# Photon-limited thickness from Kiessig fringes: what moves the floor?

An X-ray reflectivity scan of a film carries Kiessig fringes, the interference of the waves reflected at its top and bottom. Their phase is $qd$, where $d$ is the thickness and $q=(4\pi/\lambda)\sin\omega$ is the wave-vector transfer at wavelength $\lambda$ and grazing angle $\omega$. Counting noise sets a lower limit on the standard deviation of an unbiased thickness estimate. We call this limit the *floor*, $\sigma$, and ask how it responds when one thing in the measurement is changed.

## The question

**Sample.** We use a model of a porous low-k film on silicon, with $d$ = 100 nm. The substrate has an assumed electron density $\rho_s$ = 700 nm$^{-3}$. The film has a skeleton of assumed electron density $\rho_k$ = 500 nm$^{-3}$ and an assumed porosity $p$ = 0.40. The pores are empty, and the film is treated as a uniform layer of density $\rho_f=(1-p)\rho_k$. Both interfaces are flat and sharp. All numbers below are results of this model.

**Scan.** The window from $q_L$ = 1.0 nm$^{-1}$ to $q_U$ = 2.5 nm$^{-1}$ is divided into $M$ = 600 equal steps $\Delta q$. Counts are taken at the midpoints $q_j=q_L+(j-\tfrac12)\Delta q$, with $j=1,\dots,M$. At each point a mean number $n_0$ = 10⁶ of photons falls on the sample, so the whole scan uses $N_0=Mn_0$ = 6.0 × 10⁸ photons. Every reflected photon is counted.

**Changes.** For each change below, predict the sign and size of the response

$$\Gamma=\frac{\sigma_{\text{changed}}}{\sigma_{\text{reference}}}.$$

A value $\Gamma>1$ means a less precise thickness. Each change starts from the reference case above, and whatever is not named stays fixed.

1. The exposure is made four times as long.
2. The film is made 200 nm thick.
3. The porosity takes the assumed value (a) 0.35, (b) 0.50 or (c) 0.20.
4. The substrate is replaced by one of assumed electron density 1000 nm$^{-3}$.
5. The upper end of the window moves to 4.0 nm$^{-1}$, with the same $M$ and $N_0$.
6. An assumed rms roughness $s$ = 0.3 nm, known to the analyst, is given to (a) the top surface or (b) the buried interface.
7. A known stray background, with an assumed mean of $B$ = 20 counts per point, is added.
8. The fit must also determine (a) the intensity scale and the visibility or (b) a constant phase offset of the fringes.

## The bound

### Premises

- **Counts.** The counts $k_j$ are independent Poisson variables with the means given in (1) below.
- **Known quantities.** The envelope $A_j$, which is the smooth background about which the fringes oscillate, and the visibility $V$ are known, with $0<V<1$. The thickness is the single unknown.
- **Estimator.** The thickness estimate $\hat d$ is unbiased.
- **Many fringes.** The window holds many periods $2\pi/d$, each period holds many points, and $A_jq_j^2$ changes little within one period.

The mean counts are

$$\mu_j=A_j\,[1+V\cos(q_jd)].\tag{1}$$

### From the likelihood to a sum

Up to a term independent of $d$, the log-likelihood is $\ln L=\sum_j(k_j\ln\mu_j-\mu_j)$. Its derivative is

$$\partial_d\ln L=\sum_j\left(\frac{k_j}{\mu_j}-1\right)\partial_d\mu_j .$$

Each $k_j$ has mean and variance $\mu_j$, so each bracket has mean zero and variance $1/\mu_j$. The Fisher information $\mathcal I$ is the variance of $\partial_d\ln L$, and independent terms add:

$$\mathcal I=\sum_j\frac{(\partial_d\mu_j)^2}{\mu_j}=\sum_jA_jq_j^2\,\frac{V^2\sin^2\theta_j}{1+V\cos\theta_j},\qquad\theta_j=q_jd.\tag{2}$$

The means are positive and smooth in $d$, so the Cramér–Rao inequality applies: $\operatorname{Var}\hat d\ge1/\mathcal I$. The floor is $\sigma=\mathcal I^{-1/2}$. We call (2) the *direct sum*; it does not use the many-fringe premise.

### Averaging over a fringe

Under the many-fringe premise, the last factor in (2) can be replaced by its average over $\theta$. Writing $V^2\sin^2\theta=(1-V^2\cos^2\theta)-(1-V^2)$ gives

$$\frac{V^2\sin^2\theta}{1+V\cos\theta}=1-V\cos\theta-\frac{1-V^2}{1+V\cos\theta}.$$

The cosine averages to zero. For the last term, the substitution $t=\tan(\theta/2)$ gives

$$\frac1{2\pi}\int_{-\pi}^{\pi}\frac{d\theta}{1+V\cos\theta}=\frac1\pi\int_{-\infty}^{\infty}\frac{dt}{(1+V)+(1-V)t^2}=\frac1{\sqrt{1-V^2}}.$$

The fringe average is therefore $g(V)=1-\sqrt{1-V^2}$, which grows as $V^2/2$ at small $V$ and tends to 1 as $V\to1$. The average is taken period by period, so it also holds for a visibility $V_j$ that changes little within a period:

$$\mathcal I=\sum_jA_jq_j^2\,g(V_j).\tag{3}$$

Define the total mean count $N_t=\sum_jA_j$ and the moments $\langle q^n\rangle=\sum_jA_jq_j^n/N_t$, both with the fringe-averaged counts $A_j$. For constant visibility, (3) gives the many-fringe bound

$$\boxed{\operatorname{Var}\hat d\;\ge\;\sigma^2=\frac{1}{N_t\,\langle q^2\rangle\left(1-\sqrt{1-V^2}\right)}}\tag{4}$$

Its three factors are the number of detected photons, the squared phase change per unit thickness, and the contrast factor $g$. One physical change can move several of them at once, so we next express them through the sample and the scan.

## The bound for the model film

We take the reflectivity in the first Born approximation: single scattering, with refraction and absorption omitted and with a sharply defined $q$ at each point. With depth $z$ measured into the sample and $r_e$ the classical electron radius,

$$R(q)=\frac{(4\pi r_e)^2}{q^4}\left|\int\frac{d\rho}{dz}\,e^{iqz}\,dz\right|^2 .$$

The electron density rises in two steps, $a=\rho_f$ at the surface and $b=\rho_s-\rho_f$ at the buried interface. Both are positive because $0<\rho_f<\rho_s$. The integral equals $a+be^{iqd}$, so with $\kappa=n_0(4\pi r_e)^2$ the mean counts are

$$\mu_j=\frac{\kappa}{q_j^4}\left(a^2+b^2+2ab\cos q_jd\right).\tag{5}$$

This has the form (1), with

$$A_j=\frac{\kappa(a^2+b^2)}{q_j^4},\qquad V=\frac{2ab}{a^2+b^2}.$$

Replacing the sums over the smooth envelope by integrals gives

$$N_t=\frac{\kappa(a^2+b^2)}{3\Delta q}\left(\frac1{q_L^3}-\frac1{q_U^3}\right),\qquad\langle q^2\rangle=\frac{3q_L^2q_U^2}{q_L^2+q_Lq_U+q_U^2}.\tag{6}$$

Since $\sqrt{1-V^2}=|a^2-b^2|/(a^2+b^2)$, the contrast factor is

$$g=\frac{2m^2}{a^2+b^2},\qquad m=\min(a,b).$$

The sum $a^2+b^2$ cancels between $A_j$ and $g$, and the information per point becomes

$$A_jq_j^2\,g=\frac{2\kappa m^2}{q_j^2}.\tag{7}$$

**The weaker of the two density steps sets the information.** Integrating (7) over the window gives $\mathcal I=(2\kappa m^2/\Delta q)(1/q_L-1/q_U)$. With $\Delta q=(q_U-q_L)/M$ this becomes

$$\sigma=\frac{\sqrt{q_Lq_U}}{4\pi r_e\,m\,\sqrt{2N_0}}.\tag{8}$$

In the reference case $a$ = 300 nm$^{-3}$ and $b$ = 400 nm$^{-3}$, so the surface is the weaker step. The window holds 23.9 fringes, with 25.1 points in each. The three factors are $N_t$ = 3.91 × 10⁴, $\langle q^2\rangle$ = 1.92 nm$^{-2}$ and $g$ = 0.720, the last from $V$ = 0.960. The floor is $\sigma$ = 0.00430 nm.

### Changes that vary across the window

By (7), the information is spread over the window with the normalised weight

$$w(q)=\frac{q_Lq_U}{(q_U-q_L)\,q^2}.$$

If a change multiplies the information at $q$ by a smooth factor $f(q)$, then (3) gives

$$\Gamma=\left[\int_{q_L}^{q_U}w(q)\,f(q)\,dq\right]^{-1/2}.\tag{9}$$

The mean of $q^2$ under the weight $w$ is $q_Lq_U$. We therefore take $q_*=\sqrt{q_Lq_U}$ = 1.58 nm$^{-1}$ as the representative point, and use $f(q_*)^{-1/2}$ as a quick estimate of $\Gamma$.

## Answers by reasoning

### 1. Four times the exposure

Every mean count is multiplied by four. That multiplies $N_t$ by four and leaves $\langle q^2\rangle$ and $V$ as they were. The floor falls, with $\Gamma=1/2$.

### 2. A thicker film

The number of fringes rises to 47.7, but a thickness error $\delta d$ still shifts the phase at $q$ by $q\,\delta d$. None of the three factors in (4) contains $d$, so we predict $\Gamma=1$. The relative floor $\sigma/d$ is halved, because the thickness is doubled. The prediction needs the many-fringe premise for the new film too, which is sampled at 12.6 points per fringe.

### 3. A different porosity

Raising $p$ lowers $a$ and raises $b$ by the same amount. The two steps are equal at $p_c=1-\rho_s/(2\rho_k)$, which is 0.30 here. Above $p_c$ the surface is the weaker step, and (8) gives $\sigma\propto1/(1-p)$. Below $p_c$ the buried step is the weaker one, and the floor rises as the porosity falls. The floor thus approaches its lowest value as $p\to p_c$, where $V\to1$, and the sign of the response depends on the side of $p_c$ on which the film lies.

- **(a)** At $p$ = 0.35 the film has moved towards $p_c$. The weaker step grows to 325 nm$^{-3}$, and the floor falls: $\Gamma$ = 0.923.
- **(b)** At $p$ = 0.50 the film has moved away from $p_c$. The weaker step shrinks to 250 nm$^{-3}$, and the floor rises: $\Gamma$ = 1.20.
- **(c)** At $p$ = 0.20 the film has crossed $p_c$, and now $a$ = 400 nm$^{-3}$ and $b$ = 300 nm$^{-3}$. The two steps have traded places. Equation (5) is symmetric in $a$ and $b$, so $\Gamma=1$.

### 4. A denser substrate

The buried step grows to $b$ = 700 nm$^{-3}$. More photons are reflected, which helps, and the visibility drops, which hurts. The squared slope $(\partial_d\mu_j)^2$ grows as $b^2$, and the Poisson variance $\mu_j$ that divides it grows with $b$ as well. Equation (7) shows that the two effects cancel in the fringe average as long as $b>a$. The weaker step has not changed, so $\Gamma=1$.

That the weaker step alone sets the floor accounts for both changes 3 and 4, as the plot of (8) against porosity shows for $\rho_s$ = 700 and 1000 nm$^{-3}$, with $\rho_k$ = 500 nm$^{-3}$ and the reference scan. Above $p_c$ = 0.30 the surface is the weaker step on either substrate, and the two curves coincide. Below it the buried step takes over on the reference substrate and the floor turns upward, regaining its reference value at $p$ = 0.20, while on the denser substrate the floor keeps falling as the porosity falls.

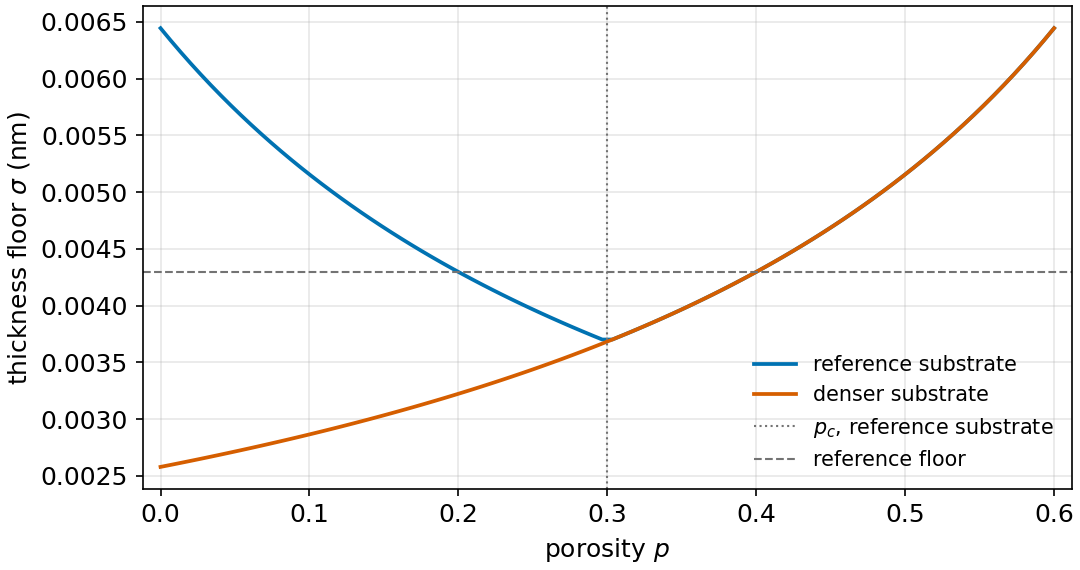

### 5. A wider window for the same photons

Reaching higher $q$ increases $\langle q^2\rangle$. However, the information per reflected photon grows as $q^2$ while the chance of reflection falls as $q^{-4}$, so an incident photon is worth less at high $q$. Widening the window moves photons to where they are worth less, and the floor rises. By (8), $\sigma\propto\sqrt{q_U}$ at fixed $q_L$ and $N_0$, so $\Gamma$ = 1.26.

If points are instead appended at fixed $n_0$ and $\Delta q$, each adds a non-negative term to (2), and the floor falls. The information is then proportional to $1/q_L-1/q_U$, which stays below $1/q_L$. No such extension of the reference window can bring $\Gamma$ below $\sqrt{1-q_L/q_U}$, which is 0.775.

### 6. One rough interface

We model roughness by spreading the step's contribution to $d\rho/dz$ into a Gaussian of rms width $s$. Its Fourier transform multiplies that step's amplitude by $e^{-q^2s^2/2}$. Equations (5) and (7) then hold with the damped amplitude at each $q$.

**(a) Top surface.** The weaker step becomes weaker still, so $f=e^{-q^2s^2}$ and the floor rises. The quick estimate is $\Gamma\approx e^{q_*^2s^2/2}$, or 1.12. Because $f$ is convex in $q^2$, Jensen's inequality puts its mean above $f(q_*)$, so the integral (9) must give a smaller $\Gamma$ than this estimate.

**(b) Buried interface.** Here the stronger step is damped. The envelope falls and the visibility rises, but $m$ remains equal to $a$ wherever $be^{-q^2s^2/2}>a$. This holds across the window if

$$s<\frac{\sqrt{2\ln(b/a)}}{q_U}.$$

The right side is 0.303 nm, which exceeds the assumed roughness. We predict $\Gamma=1$: the same roughness that costs precision at the surface costs none at the buried interface.

### 7. A stray background

Adding $B$ to every mean leaves the slope $\partial_d\mu_j$ unchanged and enlarges each denominator in (2). The floor therefore rises even though $B$ is known.

For the size, put $\beta(q)=B/A(q)$. The envelope becomes $A(1+\beta)$ and the visibility becomes $V/(1+\beta)$. Inserting both in (3) gives

$$f=\frac{1+\beta-\sqrt{(1+\beta)^2-V^2}}{1-\sqrt{1-V^2}}.\tag{10}$$

At small $\beta$ this is $f\approx1-\beta/\sqrt{1-V^2}$. For our visibility, the initial fractional loss of information is thus 3.57 times $\beta$. The envelope falls from 313 counts at $q_L$ to 8.03 counts at $q_U$, so $\beta$ is largest at the top of the window. At $q_*$ the envelope is 50.2 counts and $\beta$ = 0.399. Equation (10) then gives $f$ = 0.530, and the quick estimate is $\Gamma\approx$ 1.37.

### 8. More unknowns in the fit

With several unknowns, labelled $u$ and $v$, the information becomes the matrix

$$\mathcal I_{uv}=\sum_j\frac{\partial_u\mu_j\,\partial_v\mu_j}{\mu_j}.\tag{11}$$

For jointly unbiased estimates, the Cramér–Rao bound on the thickness variance is the $dd$ element of its inverse. A new unknown raises the floor when it is coupled to $d$ by an off-diagonal element.

**(a) Scale and visibility.** The derivatives of $\mu$ with respect to an overall scale factor and to $V$ are even in $\theta$, as is $\mu$ itself. The derivative with respect to $d$ is odd in $\theta$. Both elements that couple $d$ to the new unknowns therefore average to zero over a fringe, and $\Gamma=1$.

**(b) Phase offset.** Now $\theta=qd+\phi$, with $\phi$ unknown and its true value zero. Since $\partial_d\mu=q\,\partial_\phi\mu$, the two derivatives have the same symmetry and are coupled. The fringe average of (11), in the order $(d,\phi)$, is

$$N_t\,g\begin{pmatrix}\langle q^2\rangle&\langle q\rangle\\ \langle q\rangle&1\end{pmatrix},\qquad\text{so}\qquad\sigma^2=\frac1{N_t\,g\left(\langle q^2\rangle-\langle q\rangle^2\right)}.$$

The thickness is the slope of phase against $q$. With the intercept known, the lever arm for that slope is the rms distance of the counts from $q=0$, here 1.39 nm$^{-1}$. With the intercept free, it is their standard deviation about $\langle q\rangle$, here 0.333 nm$^{-1}$. The floor rises by the ratio of the two. For an envelope proportional to $q^{-4}$,

$$\frac{\langle q\rangle^2}{\langle q^2\rangle}=\frac{3(q_L+q_U)^2}{4(q_L^2+q_Lq_U+q_U^2)},\qquad\Gamma=\frac{2\sqrt{q_L^2+q_Lq_U+q_U^2}}{q_U-q_L},$$

which gives $\Gamma$ = 4.16.

## Answers by calculation

We now calculate each case in two ways. The first evaluates the fringe-averaged formulas. The second evaluates the direct sum (2), or the matrix (11), over all 600 points with the oscillating means and no fringe average. For the reference case the direct sum gives $\sigma$ = 0.004310 nm, against 0.004297 nm from (4). Each $\Gamma$ below is taken relative to the reference floor found in the same way.

### Changes 1 to 5

The visibility is constant across the window in these cases, so (4) applies with the factors from (6).

| Case | $N_t$ | $\langle q^2\rangle$ (nm$^{-2}$) | $V$ | $g$ | $\Gamma$ from (4) | $\Gamma$, direct |
|---|---|---|---|---|---|---|
| Reference | 3.91 × 10⁴ | 1.92 | 0.960 | 0.720 | 1 | 1 |
| 1. Longer exposure | 1.56 × 10⁵ | 1.92 | 0.960 | 0.720 | 0.500 | 0.500 |
| 2. Thicker film | 3.91 × 10⁴ | 1.92 | 0.960 | 0.720 | 1 | 1.001 |
| 3a. Porosity 0.35 | 3.85 × 10⁴ | 1.92 | 0.990 | 0.858 | 0.923 | 0.923 |
| 3b. Porosity 0.50 | 4.15 × 10⁴ | 1.92 | 0.849 | 0.472 | 1.200 | 1.200 |
| 3c. Porosity 0.20 | 3.91 × 10⁴ | 1.92 | 0.960 | 0.720 | 1.000 | 1.000 |
| 4. Denser substrate | 9.08 × 10⁴ | 1.92 | 0.724 | 0.310 | 1.000 | 1.000 |
| 5. Wider window | 2.06 × 10⁴ | 2.29 | 0.960 | 0.720 | 1.265 | 1.265 |

The values from (4) reproduce the reasoned ones, and the direct sums agree with them within 1 %.

The detected count alone does not give the sign of the response. Case 3a has fewer counts than the reference and a lower floor, while case 3b has more counts and a higher floor. In case 4 the count is multiplied by 2.32 and $g$ is divided by the same factor. In case 5, $\langle q^2\rangle$ is multiplied by 1.19 but $N_t$ by 0.526, so the loss of counts outweighs the longer lever arm.

### Changes 6 to 8

For roughness and stray background, the fringe-averaged value is the integral (9). For the added unknowns it comes from the fringe-averaged matrix.

| Case | $\Gamma$, reasoned | $\Gamma$, fringe-averaged | $\Gamma$, direct |
|---|---|---|---|
| 6a. Rough surface | 1.119 | 1.115 | 1.116 |
| 6b. Rough buried interface | 1 | 1.000 | 1.000 |
| 7. Stray background | 1.374 | 1.318 | 1.322 |
| 8a. Scale and visibility free | 1 | 1 | 1.000 |
| 8b. Phase offset free | 4.163 | 4.163 | 4.174 |

The direct sums again agree with the fringe-averaged values within 1 %. For the rough surface, the quick estimate lies 0.37 % above the integral, on the side required by Jensen's inequality. For the stray background it lies 4.2 % above the integral.

### The cost in exposure

Suppose that all mean counts, the stray background included, grow in proportion to the exposure. Every element of (11) then does so too, and the reference floor is restored by multiplying the exposure by $\Gamma^2$. The fringe-averaged factors are 1.24 for the rough surface, 1.44 for the higher porosity, 1.60 for the wider window and 1.74 for the stray background. Freeing the phase offset is the costliest of the changes considered: it takes 17.3 times the exposure to recover the floor of 0.00430 nm.